# Does a carrier trap itself? The Emin–Holstein scaling argument

## Premises

An electron (or hole) of effective mass $m$ moves in $d$ dimensions with wavefunction $\psi(\mathbf r)$, normalised to one, and density $n=|\psi|^2$. Four premises are used.

1. **Adiabatic lattice.** The lattice is static and classical, and it relaxes fully around $n$.
2. **Linear coupling, harmonic lattice.** The coupling energy is linear in the lattice coordinates, and the lattice energy is quadratic in them.
3. **Two independent couplings.** One is local, the other acts through a $1/r$ potential.
4. **Continuum with a smallest size.** The state has a size $R\ge R_c$, where $R_c>0$ is a cutoff set by the lattice.

The energy $E$ includes the lattice energy. Its zero is the carrier at the band edge, spread over an undistorted lattice.

## Step 1: remove the lattice

**Short range.** Let $\theta(\mathbf r)$ be a local strain with stiffness $K>0$ and deformation potential $D$. The lattice and coupling energies are

$$\int\left(\tfrac12K\theta^2-D\,n\,\theta\right)d^dr .$$

**Predict:** which power of $n$ survives once $\theta$ has relaxed?

Setting the derivative with respect to $\theta$ to zero gives $\theta=Dn/K$. The coupling then contributes $-D^2n^2/K$ and the lattice $+D^2n^2/(2K)$, so the sum is

$$E_s=-\frac{D^2}{2K}\int n^2\,d^dr .$$

The lattice energy gives back half of the coupling energy. This holds for any linear coupling to a harmonic lattice.

**Long range.** Let the slow polarisation induced by a carrier at $\mathbf r'$ change the potential energy of a carrier at $\mathbf r$ by $-e^2\beta/(4\pi\varepsilon_0|\mathbf r-\mathbf r'|)$, with $\beta>0$. The same factor of one half gives

$$E_l=-\frac{e^2\beta}{8\pi\varepsilon_0}\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^dr\,d^dr' .$$

In $d=1$ this integral diverges logarithmically at $\mathbf r=\mathbf r'$, so the long-range term is kept for $d=2$ and $d=3$.

## Step 2: stretch the state

Choose a smooth, localised, normalised shape $\phi(\mathbf s)$ of the dimensionless variable $\mathbf s$, and set

$$\psi_R(\mathbf r)=R^{-d/2}\,\phi(\mathbf r/R).$$

The prefactor keeps the norm at one, because $d^dr=R^d\,d^ds$.

**Predict:** how does each energy scale with $R$?

- Kinetic: two gradients give $R^{-2}$, and the norm adds no further power.
- Short range: $n^2$ gives $R^{-2d}$ and the volume element $R^d$, which leaves $R^{-d}$.
- Long range: the two densities cancel the two volume elements, and the inverse distance leaves $R^{-1}$.

Therefore

$$\boxed{E(R)=\frac{T}{R^2}-\frac{V_s}{R^d}-\frac{V_l}{R}}$$

with the positive, $R$-independent coefficients

$$T=\frac{\hbar^2}{2m}\int|\nabla\phi|^2d^ds,\qquad V_s=\frac{D^2}{2K}\int|\phi|^4d^ds,$$

$$V_l=\frac{e^2\beta}{8\pi\varepsilon_0}\iint\frac{|\phi(\mathbf s)|^2|\phi(\mathbf s')|^2}{|\mathbf s-\mathbf s'|}\,d^ds\,d^ds' .$$

A coefficient vanishes if its coupling is absent. The exponents do not depend on the shape $\phi$.

## Step 3: short-range coupling alone

Set $V_l=0$.

**Predict:** compare $R^{-2}$ with $R^{-d}$. Which term wins at large $R$, and which at small $R$?

**$d=1$.** The attraction wins at large $R$ and the kinetic energy at small $R$. From

$$\frac{dE}{dR}=-\frac{2T}{R^3}+\frac{V_s}{R^2}=0$$

follow

$$R_1=\frac{2T}{V_s},\qquad E(R_1)=-\frac{V_s^2}{4T}.$$

The derivative is negative below $R_1$ and positive above it, so this is a minimum. Every $V_s>0$ gives a bound state, of finite size $R_1$ if $R_1\ge R_c$ and of size $R_c$ otherwise.

**$d=2$.** Both terms scale alike:

$$E(R)=\frac{T-V_s}{R^2}.$$

For $V_s<T$ the energy falls as the state spreads, and the carrier is free. For $V_s>T$ it falls as the state shrinks, and the carrier collapses to $R_c$. At $V_s=T$ the energy is zero for every $R$. The threshold is $V_s=T$ for the chosen shape, and no isolated finite-size minimum exists on either side.

**$d=3$.** Now the kinetic energy wins at large $R$ and the attraction at small $R$. From

$$\frac{dE}{dR}=-\frac{2T}{R^3}+\frac{3V_s}{R^4}=0$$

follow

$$R_b=\frac{3V_s}{2T},\qquad E(R_b)=\frac{4T^3}{27V_s^2}.$$

The derivative is positive below $R_b$ and negative above it, so this stationary point is a maximum: a barrier.

**Predict:** what is left for the carrier if $R_c<R_b$?

Two outcomes remain: the free state at $R\to\infty$ and the collapsed state at $R_c$, with the barrier between them. The collapsed state has the lower energy if $E(R_c)<0$, that is, if $R_c<V_s/T$. If $R_c\ge R_b$, the energy falls with $R$ over the whole allowed range, and the free state alone remains.

In which dimension does short-range coupling alone give an energy minimum at finite size? The plot shows $ER_0^2/T$ against $R/R_0$, with $R_0=T/V_s$ for $d=1$, $R_0=V_s/T$ for $d=3$, and any fixed length $R_0$ for $d=2$, where $V_s$ is held at $4T/5$ or $6T/5$. Only the curve for $d=1$ has a minimum: those for $d=2$ fall or rise steadily towards zero, on either side of the threshold, and the one for $d=3$ passes over a barrier.

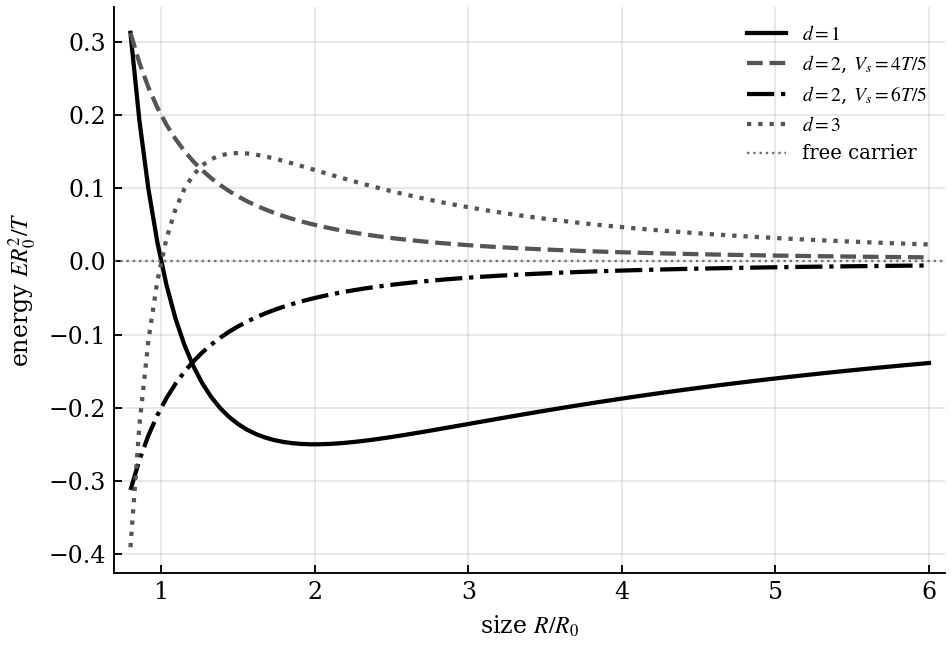

## Step 4: add the long-range coupling

**Long range alone, $d=2$ or $3$.** The energy $T/R^2-V_l/R$ has the form already solved for $d=1$, with $V_l$ in place of $V_s$:

$$R_l=\frac{2T}{V_l},\qquad E(R_l)=-\frac{V_l^2}{4T}.$$

There is no coupling threshold.

**Both couplings, $d=2$.** Replace $T$ by $T-V_s$. For $V_s<T$,

$$R_p=\frac{2(T-V_s)}{V_l},\qquad E_p=-\frac{V_l^2}{4(T-V_s)} .$$

For $V_s\ge T$ the energy rises with $R$ everywhere, and the state collapses to $R_c$.

**Both couplings, $d=3$.**

**Predict:** does the long-range term still guarantee a finite-size minimum?

The derivative is

$$\frac{dE}{dR}=\frac{V_lR^2-2TR+3V_s}{R^4}.$$

For $3V_sV_l<T^2$ the numerator has two positive roots,

$$R_\pm=\frac{T\pm\sqrt{T^2-3V_sV_l}}{V_l}.$$

The derivative changes from positive to negative at $R_-$, a barrier, and from negative to positive at $R_+$, a minimum. Since $E$ rises from $R_+$ towards zero at infinity, $E(R_+)<0$. For $3V_sV_l\ge T^2$ the derivative is nowhere negative, and the state collapses to $R_c$. Long-range coupling thus binds the carrier, but strong short-range coupling can remove the finite-size minimum.

## Step 5: a monolayer of MoS₂ on a polar oxide

Take a model monolayer of MoS₂ as the $d=2$ system, a sheet of zero thickness on a polar oxide with vacuum above. The sheet's own dielectric polarisation is left out.

**Shape.** Use the Gaussian $\phi=\pi^{-1/2}e^{-s^2/2}$. Then

$$\int|\nabla\phi|^2d^2s=1,\qquad\int|\phi|^4d^2s=\frac1{2\pi}.$$

For two points drawn from $|\phi|^2$, the separation $\mathbf u$ has the density $e^{-u^2/2}/(2\pi)$. The mean inverse separation is

$$\int_0^\infty\frac{1}{u}\,\frac{e^{-u^2/2}}{2\pi}\,2\pi u\,du=\sqrt{\frac{\pi}{2}} .$$

The coefficients are therefore

$$T=\frac{\hbar^2}{2m},\qquad V_s=\frac{D^2}{4\pi K},\qquad V_l=\frac{e^2\beta}{8\pi\varepsilon_0}\sqrt{\frac{\pi}{2}} .$$

**Stiffness.** Let $\theta=\nabla\cdot\mathbf u$ be the areal strain of an in-plane displacement $\mathbf u$, and $\omega=\partial_xu_y-\partial_yu_x$. For an isotropic sheet with strains $e_{ij}$ and elastic constants per area $c_{ij}$, the energy density is $\tfrac12c_{12}\theta^2+c_{66}\sum_{ij}e_{ij}^2$, with $c_{11}=c_{12}+2c_{66}$. Integration by parts, with vanishing boundary terms, gives

$$\int\sum_{ij}e_{ij}^2\,d^2r=\int\left(\theta^2+\tfrac12\omega^2\right)d^2r .$$

The total is $\tfrac12\int(c_{11}\theta^2+c_{66}\omega^2)\,d^2r$. The coupling contains $\theta$ alone, so for $c_{66}>0$ the minimum has $\omega=0$, and $K=c_{11}$.

The model assigns each layer its share of the bulk stiffness. With two layers per repeat $c$ in the 2H structure, $K=C_{11}c/2$. The compiled bulk values $C_{11}=$ 238 GPa (Guerrero 2021) and $c=$ 12.294 Å (arXiv:1605.07067) give $K=$ 146 N/m.

**Polar response.** A charge $q$ at the interface between vacuum and a medium of relative permittivity $\varepsilon$ has a radial field of equal strength on both sides. Gauss's law, $2\pi r^2\varepsilon_0(1+\varepsilon)\mathcal E=q$, gives the vacuum field multiplied by $2/(1+\varepsilon)$. The slow lattice response is the difference between the static value $\varepsilon_s$ and the high-frequency value $\varepsilon_\infty$:

$$\beta=\frac{2}{1+\varepsilon_\infty}-\frac{2}{1+\varepsilon_s}.$$

**Assumed parameters.** Let $m=$ 0.5 $m_e$, $D=$ 5 eV, $\varepsilon_\infty=$ 4 and $\varepsilon_s=$ 10; all four are assumed. Then $\beta=$ 0.218, and the coefficients are

| Coefficient | Value |
|---|---|
| $T$ | 7.62 eV Å² |
| $V_s$ | 0.218 eV Å² |
| $V_l$ | 1.97 eV Å |

**Predict:** without the oxide's polar response, is this carrier free or collapsed?

The threshold $V_s=T$ corresponds to

$$D_c=\sqrt{\frac{2\pi\hbar^2K}{m}}=\text{29.6}\ \text{eV}.$$

The assumed $D$ lies below $D_c$, so within the Gaussian family short-range coupling alone leaves the carrier free.

With the polar response switched on, the two-coupling result for $d=2$ gives

$$R_p=\text{7.52}\ \text{Å},\qquad E_p=\text{−131}\ \text{meV}.$$

Take $R_c$ equal to the compiled bulk lattice constant $a=$ 3.16 Å (arXiv:1605.07067). The size $R_p$ is more than twice this cutoff, so the minimum lies in the allowed range. The model carrier is bound at finite size by the long-range coupling, while the short-range coupling reduces its radius by 2.9 percent from $2T/V_l$.